# What a supercell misses when the host polarises

A Mg⁺ ion sits at the centre of a cubic vacuum box of side $L=$ 1.2 nm. Its density is spherical and lies inside the box.

The local moment countercharge method splits off a localised charge carrying the net charge $q=Ze$ and solves it under open boundaries, with zero potential at infinity. The neutral remainder needs no uniform background. Its potential is constant outside the ion, and that constant is set to zero.

**Question.** How does the energy correction for the region outside the cell respond when the box side, the charge, the permittivity or the cell shape is changed?

## The result to use

Let a linear, isotropic host of relative permittivity $\varepsilon_r$ fill all space. The cell calculation contains the host response inside the cell and none outside. Take the displacement field as radial, $D=q/(4\pi r^2)$, with and without the outer response. The field energy density is $D^2/(2\varepsilon_0\varepsilon_r)$ with it and $D^2/(2\varepsilon_0)$ without it. Integrating the difference over the outside gives the term to be added to the cell energy:

$$E_{\rm pol}=-\left(1-\frac1{\varepsilon_r}\right)\frac{q^2}{8\pi\varepsilon_0R_J},\qquad \frac1{R_J}=\frac1{4\pi}\int_{\rm out}\frac{dV}{r^4}.$$

For a sphere, $R_J$ is its radius. For a cube, the radial integral and scaled face coordinates $u,v$ give

$$\frac1{R_J}=\frac{3}{\pi L}\int_{-1}^{1}\!\int_{-1}^{1}\frac{du\,dv}{(1+u^2+v^2)^2}.$$

Polar coordinates on eight equal triangles, with $t=\tan\varphi$, turn the double integral into

$$\int_0^1\frac{4\,dt}{2+t^2}=2\sqrt2\arctan\frac1{\sqrt2},$$

so that

$$\frac1{R_J}=\frac{6\sqrt2}{\pi L}\arctan\frac1{\sqrt2}.$$

Hence $R_J=$ 0.602 $L$, against 0.620 $L$ for the sphere of equal volume.

## Predict by reasoning

**Starting from vacuum:**

- **Double $L$ or $Z$:** no effect. With $\varepsilon_r=1$ nothing outside polarises.
- **Replace vacuum by a model gate oxide** with an assumed $\varepsilon_r=$ 4: the correction becomes negative, because polarisation lowers the field energy.

**Starting from this oxide, with $Z=1$:**

- **Double $L$:** the correction halves, since $R_J\propto L$.
- **Double $Z$:** it grows fourfold, since it scales as $q^2$.
- **Double $\varepsilon_r$:** it grows by the factor $(2\varepsilon_r-1)/(2\varepsilon_r-2)$, here 1.17.
- **Replace the cube by a sphere of equal volume:** it shrinks in magnitude. The sphere encloses the points nearest the charge, where $r^{-4}$ is largest, and so leaves the smallest integral outside.

## Check by calculation

| Start | Single change | $E_{\rm pol}$ after (eV) | Shift (eV) |
|---|---|---:|---:|
| Vacuum | $L$ doubled | 0 | 0 |
| Vacuum | $Z$ doubled | 0 | 0 |
| Vacuum | oxide fills space | −0.748 | −0.748 |
| Oxide | $L$ doubled | −0.374 | 0.374 |
| Oxide | $Z$ doubled | −2.99 | −2.24 |
| Oxide | $\varepsilon_r$ doubled | −0.873 | −0.125 |
| Oxide | cube to sphere | −0.725 | 0.0227 |

A positive shift means a less negative correction.

The plot below shows $E_{\rm pol}$ against $\varepsilon_r$ for the original cube with $L=$ 1.2 nm and $Z=1$, and for the same cube with either $L$ or $Z$ doubled. All three curves start at zero in vacuum, where neither doubling matters, and separate as soon as the host polarises. Each flattens at large $\varepsilon_r$, so doubling the permittivity of an already polarisable host changes the correction much less than doubling the charge.

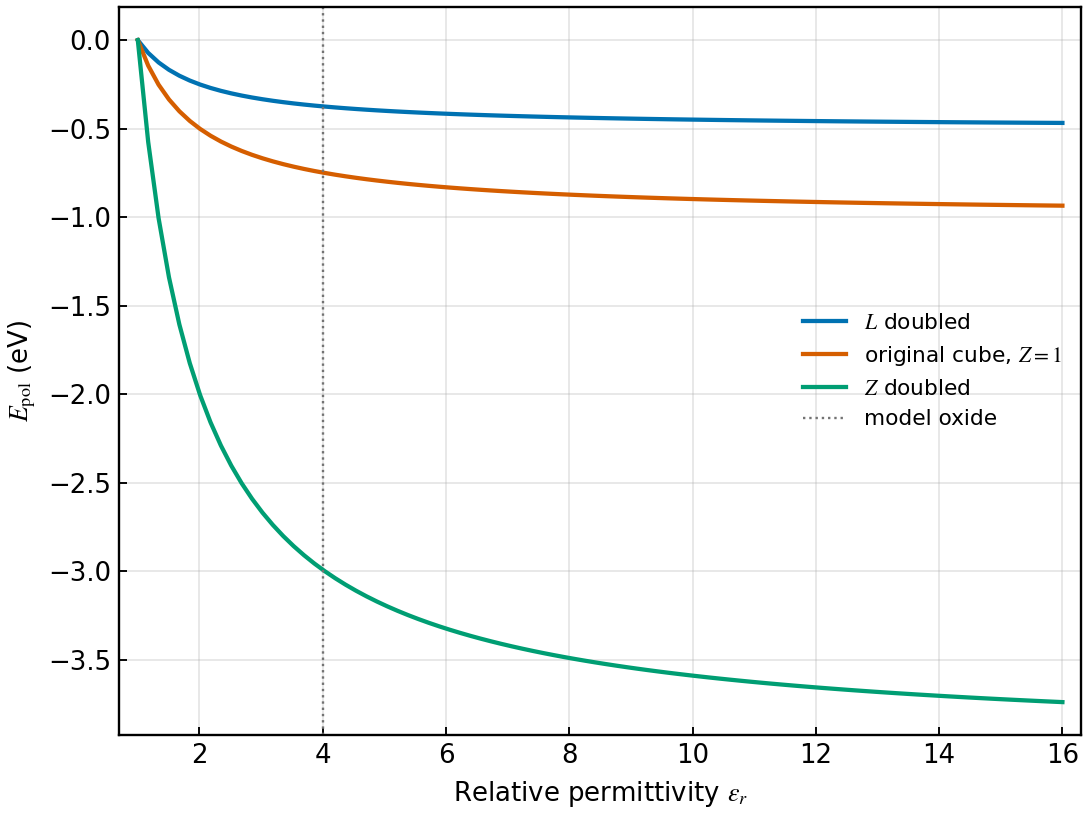

In the model oxide, the correction lowers the formation energy of the $+1$ state and leaves that of the neutral state unchanged. The $(+/0)$ transition level, the Fermi energy at which the two are equal, therefore moves up by 0.748 eV in the original cube.